# The reversible growth law and the stoichiometric number: tungsten from WF₆ and hydrogen

The deposition reaction

$$\mathrm{WF_6(g)+3\,H_2(g)\rightleftharpoons W(s)+6\,HF(g)}\tag{1}$$

adds one atom to the film when it runs from left to right and removes one when it runs from right to left. Its net rate $R$ is the number of tungsten atoms gained per unit area and time, so $R>0$ means growth and $R<0$ means etching.

## Premises and notation

- Gas and surface share one temperature $T$. The gases are ideal, and their partial pressures are those directly at the surface. Their activities are $w=p_{\mathrm{WF_6}}/p^\circ$, $h=p_{\mathrm{H_2}}/p^\circ$ and $f=p_{\mathrm{HF}}/p^\circ$, with the standard pressure $p^\circ$ = 100 kPa.
- The solid is pure, has activity 1 and covers the substrate, so there is metal to remove as well as a surface to grow on.
- The surface has one kind of site, with a fixed number $n_s$ per unit area. Adsorbates mix randomly and do not interact. The activity of an adsorbate, or of a vacant site $*$, is the fraction $\theta$ of sites that it takes up.
- Elementary steps obey mass action, with rate constants that depend on temperature but not on composition.
- The coverages are steady, and there is a single route: the steps combine in one way to give the overall reaction. Each step is written in the direction in which it runs during growth.

A species $j$ of activity $a_j$ has the chemical potential $\mu_j=\mu_j^\circ+k_BT\ln a_j$, where $k_B$ is Boltzmann's constant. For a reaction with coefficients $\nu_j$, positive for products and negative for reactants, the reaction quotient $Q$, the equilibrium constant $K$ and the affinity $A$ are

$$Q=\prod_j a_j^{\nu_j},\qquad k_BT\ln K=-\sum_j\nu_j\mu_j^\circ,\qquad A=-\sum_j\nu_j\mu_j=k_BT\ln\frac KQ.\tag{2}$$

Without an index these symbols refer to reaction (1), for which $Q=f^6/(wh^3)$. With an index $i$ they refer to step $i$ of the following assumed model mechanism:

| Step | Reaction |
|---|---|
| 1 | $\mathrm{WF_6}+6\,{*}\rightleftharpoons\mathrm{W(s)}+6\,\mathrm{F^*}$ |
| 2 | $\mathrm{H_2}+2\,{*}\rightleftharpoons2\,\mathrm{H^*}$ |
| 3 | $\mathrm{H^*}+\mathrm{F^*}\rightleftharpoons\mathrm{HF}+2\,{*}$ |

Steps 2 and 3 are taken as elementary. Step 1 stands for a sequence of equilibrated steps whose tungsten-bearing intermediates have vanishing coverage. The site balance is then $\theta_*+\theta_H+\theta_F=1$.

## Problem 1. Count the steps

The stoichiometric number $\sigma_i$ is the number of times step $i$ occurs per overall reaction. Find the three numbers, and relate the net rate $r_i$ of each step to $R$.

**Solution.** One tungsten atom is deposited per overall reaction, and step 1 is the step that deposits it, so $\sigma_1=1$. The adsorbates do not appear in reaction (1), so each must be consumed as often as it is made.

> **Predict.** Step 1 leaves six fluorine atoms on the surface. How often must the other two steps run to clear them?

The fluorine balance is $6\sigma_1-\sigma_3=0$, and the hydrogen balance is $2\sigma_2-\sigma_3=0$. Hence

$$(\sigma_1,\sigma_2,\sigma_3)=(1,3,6).$$

The vacant sites balance too: step 1 takes six, three occurrences of step 2 take another six, and six occurrences of step 3 return twelve.

The coverages change according to

$$n_s\frac{d\theta_F}{dt}=6r_1-r_3,\qquad n_s\frac{d\theta_H}{dt}=2r_2-r_3.$$

In a steady state both right-hand sides vanish, so the rates obey the same equations as the stoichiometric numbers. With $r_1=R$ the solution is

$$r_i=\sigma_iR.\tag{3}$$

The argument carries over to any mechanism with a single route, because its balances fix the rates up to one common factor, and that factor is $R$.

## Problem 2. Find the reversibility of one step

Write the net rate of an elementary step as $r_i=r_i^+-r_i^-$, the forward rate minus the reverse rate. Express $r_i^-/r_i^+$ through $Q_i$ and $K_i$.

**Solution.** For step 3, mass action gives

$$r_3^+=k_3^+\theta_H\theta_F,\qquad r_3^-=k_3^-f\theta_*^2,$$

where the rate constants include the site density and count events per unit area and time. The ratio is

$$\frac{r_3^-}{r_3^+}=\frac{k_3^-}{k_3^+}\,\frac{f\theta_*^2}{\theta_H\theta_F}=\frac{k_3^-}{k_3^+}\,Q_3.$$

Every elementary step gives this form, since its reverse rate contains the activities of its products and its forward rate those of its reactants.

> **Predict.** Can the two rate constants be chosen independently? Consider the surface at equilibrium.

By the principle of detailed balance, each step has $r_i^+=r_i^-$ at equilibrium, where also $Q_i=K_i$. Therefore $k_i^+/k_i^-=K_i$. The rate constants do not depend on composition, so this relation holds away from equilibrium as well. With the reversibility of a step defined as $z_i=Q_i/K_i$, we obtain

$$\frac{r_i^-}{r_i^+}=z_i=e^{-A_i/k_BT},\qquad r_i=r_i^+(1-z_i).\tag{4}$$

A step thus runs forward for $z_i<1$ and backward for $z_i>1$.

## Problem 3. Join the steps

Each $z_i$ contains unknown coverages. Find a combination of the $z_i$ that is fixed by the gas composition and the temperature.

**Solution.** The three quotients are

$$Q_1=\frac{\theta_F^6}{w\theta_*^6},\qquad Q_2=\frac{\theta_H^2}{h\theta_*^2},\qquad Q_3=\frac{f\theta_*^2}{\theta_H\theta_F}.$$

> **Predict.** To which powers must they be raised for all coverages to cancel in the product?

The powers are the stoichiometric numbers:

$$Q_1Q_2^3Q_3^6=\frac{\theta_F^6}{w\theta_*^6}\cdot\frac{\theta_H^6}{h^3\theta_*^6}\cdot\frac{f^6\theta_*^{12}}{\theta_H^6\theta_F^6}=\frac{f^6}{wh^3}=Q.$$

For a general mechanism, let $\nu_{ij}$ be the coefficient of species $j$ in step $i$. The definition of the stoichiometric numbers says that $\nu_j=\sum_i\sigma_i\nu_{ij}$. In (2), each of $\ln Q$, $\ln K$ and $A$ is linear in the coefficients, so each is the sum of the step values weighted by $\sigma_i$. In our mechanism this gives $K=K_1K_2^3K_3^6$, and in general

$$\prod_i z_i^{\sigma_i}=\frac QK,\qquad A=\sum_i\sigma_iA_i.\tag{5}$$

The gas therefore fixes the total affinity, and the steps share it among themselves. No step has yet been assumed to control the rate.

## Problem 4. Let one step control the rate

Suppose that one elementary step $d$, with stoichiometric number $\sigma=\sigma_d$, controls the rate and that all other steps are equilibrated. Derive the net rate.

**Solution.** By (3), every step carries a net rate $\sigma_iR$, including those that we call equilibrated.

> **Predict.** How can a step carry a net rate and still satisfy its equilibrium condition?

Combining (3) and (4) gives

$$z_i=1-\frac{\sigma_iR}{r_i^+}.$$

If $r_i^+\gg\sigma_i|R|$, the net rate is a small difference between two large opposing rates, and $z_i$ approaches 1. "Equilibrated" means this limit, taken for every $i\ne d$. All factors but one in the product (5) then equal 1, which leaves $z_d^\sigma=Q/K$, or

$$z_d=\left(\frac QK\right)^{1/\sigma},\qquad A_d=\frac A\sigma.\tag{6}$$

The affinity of one overall reaction is divided equally among the $\sigma$ occurrences of the controlling step.

> **Predict.** The number $\sigma$ enters the net rate in a second place. Where?

By (3) the overall rate is $R=r_d/\sigma$. Inserting (4) and (6) gives the **reversible growth law**

$$\boxed{R=R_f\left[1-\left(\frac QK\right)^{1/\sigma}\right],\qquad R_f=\frac{r_d^+}{\sigma}.}\tag{7}$$

Here $R_f$ is the forward rate counted in deposited atoms, evaluated with the coverages that prevail in the actual gas, products included. The reverse rate in the same units is $R_r=R_f(Q/K)^{1/\sigma}$. The law holds under the premises used: one temperature, steady coverages, a single route, mass action for the controlling step, and equilibrium of all other steps.

## Problem 5. Examine the law

(a) Find the sign of $R$. (b) Find its form near equilibrium. (c) Show that the bracket in (7) does not depend on how the overall equation is scaled.

**Solution.** (a) The forward rate is positive, and $(Q/K)^{1/\sigma}$ increases with $Q$ and passes through 1 at $Q=K$. The film therefore grows for $Q<K$, keeps its thickness for $Q=K$ and is etched for $Q>K$. The boundary is the same for every $\sigma$. Since $R$ and $A$ have the same sign, the entropy production per unit area, $RA/T$, is non-negative in both directions.

(b) In terms of the affinity, (7) reads

$$R=R_f\left(1-e^{-A/\sigma k_BT}\right).$$

> **Predict.** At a given forward rate and a given small affinity, does a larger $\sigma$ raise or lower the magnitude of the net rate?

Let $R_0$ be the value of $R_f$ at the equilibrium composition being approached. The bracket is of first order in $A$, so the difference between $R_f$ and $R_0$ contributes in second order. To first order,

$$R=\frac{R_0}{\sigma}\,\frac{A}{k_BT}.\tag{8}$$

A larger $\sigma$ lowers the magnitude of the net rate, because each occurrence of the controlling step receives a smaller share of the affinity. The rate crosses zero with a finite slope, while the controlling step continues in each direction at the rate $\sigma R_0$.

(c) Multiply reaction (1) by a positive number $m$. By (2), $Q/K$ becomes $(Q/K)^m$. The controlling step now occurs $m\sigma$ times per reaction, and

$$\left[(Q/K)^m\right]^{1/(m\sigma)}=(Q/K)^{1/\sigma}.$$

The bracket is unchanged. A value of $\sigma$ thus belongs to a stated overall equation: step 3 has $\sigma=6$ for reaction (1), and $\sigma=1$ for the same reaction written per molecule of HF.

## Problem 6. Read the stoichiometric number from rates

(a) In a made-up reading at $Q/K$ = 0.1, the net rate is 0.32 times the forward rate in the same gas. If one step controls the rate, is it step 2 or step 3? (b) How small must $Q/K$ be for the reverse rate to stay below a fraction $\varepsilon$ = 0.01 of the forward rate?

**Solution.** (a) Rearranging (7) gives $1-R/R_f=(Q/K)^{1/\sigma}$. Taking logarithms,

$$\sigma=\frac{\ln(Q/K)}{\ln(1-R/R_f)}.\tag{9}$$

The reading gives $\sigma$ = 5.97, and the nearest whole number is 6. Control by step 3 predicts $R/R_f$ = 0.319, whereas control by step 2 predicts 0.536. Within the model mechanism, the reading selects step 3.

> **Predict.** For part (b), is it enough to keep $Q/K$ below $\varepsilon$?

(b) The requirement is $(Q/K)^{1/\sigma}<\varepsilon$, that is, $Q/K<\varepsilon^\sigma$. The upper limit on $Q/K$ is 0.01 for $\sigma=1$, but 1.0 × 10⁻⁶ for $\sigma=3$ and 1.0 × 10⁻¹² for $\sigma=6$. The quantity to compare with 1 before dropping the reverse reaction is therefore the $\sigma$th root of $Q/K$.

## Problem 7. Find the forward rate for tungsten

Express $R$ through the gas activities when (a) step 3 controls the rate and (b) step 2 does. Use the abbreviations

$$b=(K_1w)^{1/6},\qquad c=(K_2h)^{1/2},\qquad y=\frac{f}{K_3bc}.$$

**Solution.** The sixth power of $y$ is

$$y^6=\frac{f^6}{K_1K_2^3K_3^6\,wh^3}=\frac QK,$$

so $y=(Q/K)^{1/6}$. In both cases step 1 is equilibrated, and $Q_1=K_1$ gives $\theta_F=b\theta_*$.

(a) Equilibrium of step 2 gives $\theta_H=c\theta_*$, and the site balance gives $\theta_*=1/(1+b+c)$. With $k_3^-=k_3^+/K_3$, the net rate of step 3 is

$$r_3=k_3^+\theta_*^2\left(bc-\frac f{K_3}\right)=k_3^+bc\,\theta_*^2\,(1-y).$$

Division by 6 yields

$$R=\frac{k_3^+bc}{6(1+b+c)^2}\left[1-\left(\frac QK\right)^{1/6}\right].\tag{10}$$

This is (7) with $\sigma=6$. Its forward rate does not contain $f$, so at fixed WF₆ and hydrogen pressures the net rate falls linearly with the HF pressure.

> **Predict.** If step 2 controls the rate instead, which equilibrium sets the hydrogen coverage? Will the forward rate still be independent of HF?

(b) Now step 3 is equilibrated. From $Q_3=K_3$ and $\theta_F=b\theta_*$ we find $\theta_H=f\theta_*/(K_3b)=cy\,\theta_*$, and hence $\theta_*=1/(1+b+cy)$. The net rate of step 2 is

$$r_2=k_2^+\left(h\theta_*^2-\frac{\theta_H^2}{K_2}\right)=k_2^+h\,\theta_*^2\,(1-y^2).$$

Division by 3 yields

$$R=\frac{k_2^+h}{3(1+b+cy)^2}\left[1-\left(\frac QK\right)^{1/3}\right].\tag{11}$$

This is (7) with $\sigma=3$. Here HF slows growth in two ways: it raises the reverse fraction, and it lowers $R_f$ by filling vacant sites with hydrogen. In this case the rate in HF-free gas differs from the $R_f$ needed in (9).

## Problem 8. Remove the assumption of one controlling step

Keep step 1 equilibrated, but give steps 2 and 3 finite rate constants. Solve for the steady state, and find the parameter that decides between (10) and (11).

**Solution.** Write the unknown hydrogen coverage as $\theta_H=sc\,\theta_*$, with $s>0$. Then $\theta_*=1/(1+b+cs)$, and the two net rates are

$$r_2=k_2^+h\,\theta_*^2\,(1-s^2),\qquad r_3=k_3^+bc\,\theta_*^2\,(s-y).$$

The reversibilities are $z_2=s^2$ and $z_3=y/s$. Their product $z_2^3z_3^6=y^6$ satisfies (5) for any $s$. The steady-state condition $2r_2=r_3$ fixes $s$:

$$1-s^2=\eta\,(s-y),\qquad \eta=\frac{k_3^+bc}{2k_2^+h}.\tag{12}$$

Taking the positive root of this quadratic and using $R=r_3/6$ gives

$$s=\frac{\sqrt{\eta^2+4\eta y+4}-\eta}{2},\qquad R=\frac{k_3^+bc\,(s-y)}{6(1+b+cs)^2}.\tag{13}$$

> **Predict.** What does $s$ approach when hydrogen adsorption is fast, $\eta\to0$? What does it approach when hydrogen adsorption is slow, $\eta\to\infty$?

By (12), $1-s^2$ and $s-y$ have the same sign, so $s$ lies between $y$ and 1. For $\eta\to0$ at fixed $y$, the right-hand side of (12) vanishes and $s\to1$. Equation (13) then becomes (10), with $\sigma=6$.

For $\eta\to\infty$, the difference $s-y=(1-s^2)/\eta$ vanishes and $s\to y$. The rate, written as $R=r_2/3$, then becomes (11), with $\sigma=3$.

For intermediate $\eta$ the two steps share the affinity, and the rate is given by (13). Because $s$ lies between $y$ and 1, the factor $s-y$ has the sign of $1-y$. The change from growth to etching therefore stays at $Q=K$ for every $\eta$.

## Problem 9. Growth and etching of a tungsten film

A tungsten surface at 650 K is exposed to WF₆ at 10 Pa and hydrogen at 100 Pa, with an adjustable pressure of HF. The following model parameters are assumed, so all results below belong to the model:

| Parameter | Assumed value |
|---|---|
| $K$ | 10¹¹ |
| $K_1$ | 10⁶ |
| $K_2$ | 100 |
| $k_2^+$ | 10²⁷ m⁻² s⁻¹ |
| $k_3^+$ | 5 × 10²¹ m⁻² s⁻¹ |
| Volume per atom of the solid, $\Omega$ | 0.016 nm³ |

(a) Identify the controlling step and find the forward rate. (b) Find the HF pressure at which growth stops, and tabulate the growth velocity $v=\Omega R$ on both sides of it. (c) At 60 kPa of HF, what hydrogen pressure stops the etching? (d) At 30 kPa of HF, what happens when all partial pressures are raised by a common factor?

**Solution.** (a) The relation $K=K_1K_2^3K_3^6$ fixes the remaining constant at $K_3$ = 0.681. The gas pressures give $b$ = 2.15 and $c$ = 0.316, and (12) gives $\eta$ = 0.00170. Since $\eta\ll1$, we use the limit (10), in which step 3 controls the rate and $\sigma=6$.

The coverages are $\theta_F$ = 0.621, $\theta_H$ = 0.0911 and $\theta_*$ = 0.288. The forward rate is $R_f=k_3^+\theta_H\theta_F/6$ = 4.71 × 10¹⁹ m⁻² s⁻¹, which corresponds to a velocity $v_f=\Omega R_f$ = 0.754 nm/s.

(b) Setting $Q=K$ gives the equilibrium pressure of HF,

$$p_{\mathrm{eq}}=p^\circ\left(Kwh^3\right)^{1/6},$$

which is 46.4 kPa. At fixed $w$ and $h$ we have $Q/K=(p_{\mathrm{HF}}/p_{\mathrm{eq}})^6$, so the growth law becomes

$$v=v_f\left(1-\frac{p_{\mathrm{HF}}}{p_{\mathrm{eq}}}\right).\tag{14}$$

> **Predict.** At 10 kPa of HF, $Q/K$ is 1.00 × 10⁻⁴. By what percentage does the reverse reaction lower the growth velocity?

| $p_{\mathrm{HF}}$ (kPa) | $Q/K$ | $A$ (eV) | $1-(Q/K)^{1/6}$ | $v$ (nm/s) |
|---|---|---|---|---|
| 1 | 1.00 × 10⁻¹⁰ | 1.29 | 0.978 | 0.738 |
| 10 | 1.00 × 10⁻⁴ | 0.516 | 0.785 | 0.592 |
| 30 | 0.0729 | 0.147 | 0.354 | 0.267 |
| 46.4 | 1 | 0 | 0 | 0 |
| 60 | 4.67 | −0.0863 | −0.293 | −0.221 |

At 10 kPa the reverse reaction lowers the velocity by 21.5 %. A bracket $1-Q/K$, which omits the stoichiometric number, would give a reduction of 0.010 %. In the same gas the full steady state (13) gives 0.5912 nm/s, against 0.5917 nm/s from (14). Treating step 2 as equilibrated thus changes the result by 0.073 %.

The HF pressure is varied in the figure, which shows the velocity at 650 K with WF₆ fixed at 10 Pa and hydrogen at 100 Pa. By (14), $v$ falls along a straight line from $v_f$ = 0.754 nm/s and changes from growth to etching at $p_{\mathrm{eq}}$ = 46.4 kPa. The bracket $1-Q/K$ with the same $v_f$ gives the same zero, but it stays close to $v_f$ at low HF pressures and then crosses zero six times as steeply, overestimating both growth and etching.

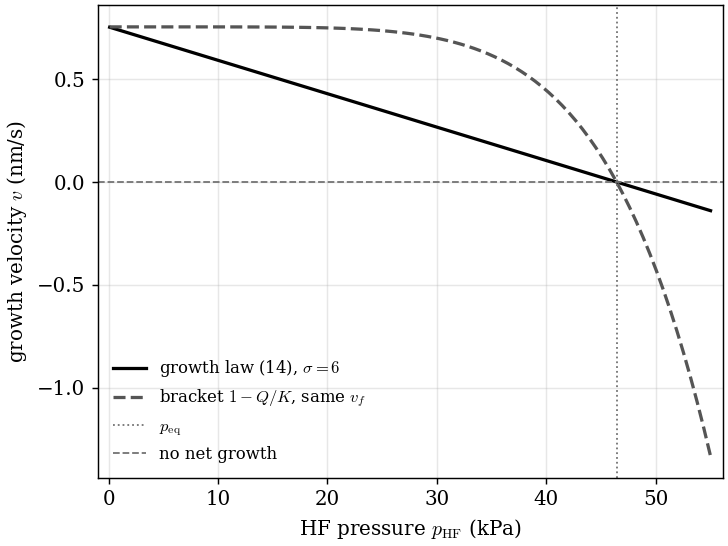

(c) In the last row $Q>K$, and the film is etched at 0.221 nm/s. At fixed $w$ and $f$, the quotient varies as $h^{-3}$. Etching stops when the hydrogen pressure has been multiplied by the cube root of that row's $Q/K$, which brings it to 167 Pa. At higher hydrogen pressures the film grows.

(d) Let every partial pressure be multiplied by $\lambda$, so that the mole fractions stay the same.

> **Predict.** Reaction (1) turns four gas molecules into six. Does compression move the mixture towards growth or towards etching?

The quotient becomes $\lambda^6Q/\lambda^4=\lambda^2Q$, and the bracket in (10) becomes $1-\lambda^{1/3}(Q/K)^{1/6}$, with $Q$ taken before compression. It vanishes at $\lambda=(K/Q)^{1/2}$. The mixture with 30 kPa of HF, which deposits tungsten at 0.267 nm/s, therefore reaches equilibrium at $\lambda$ = 3.70 and etches the film when compressed further.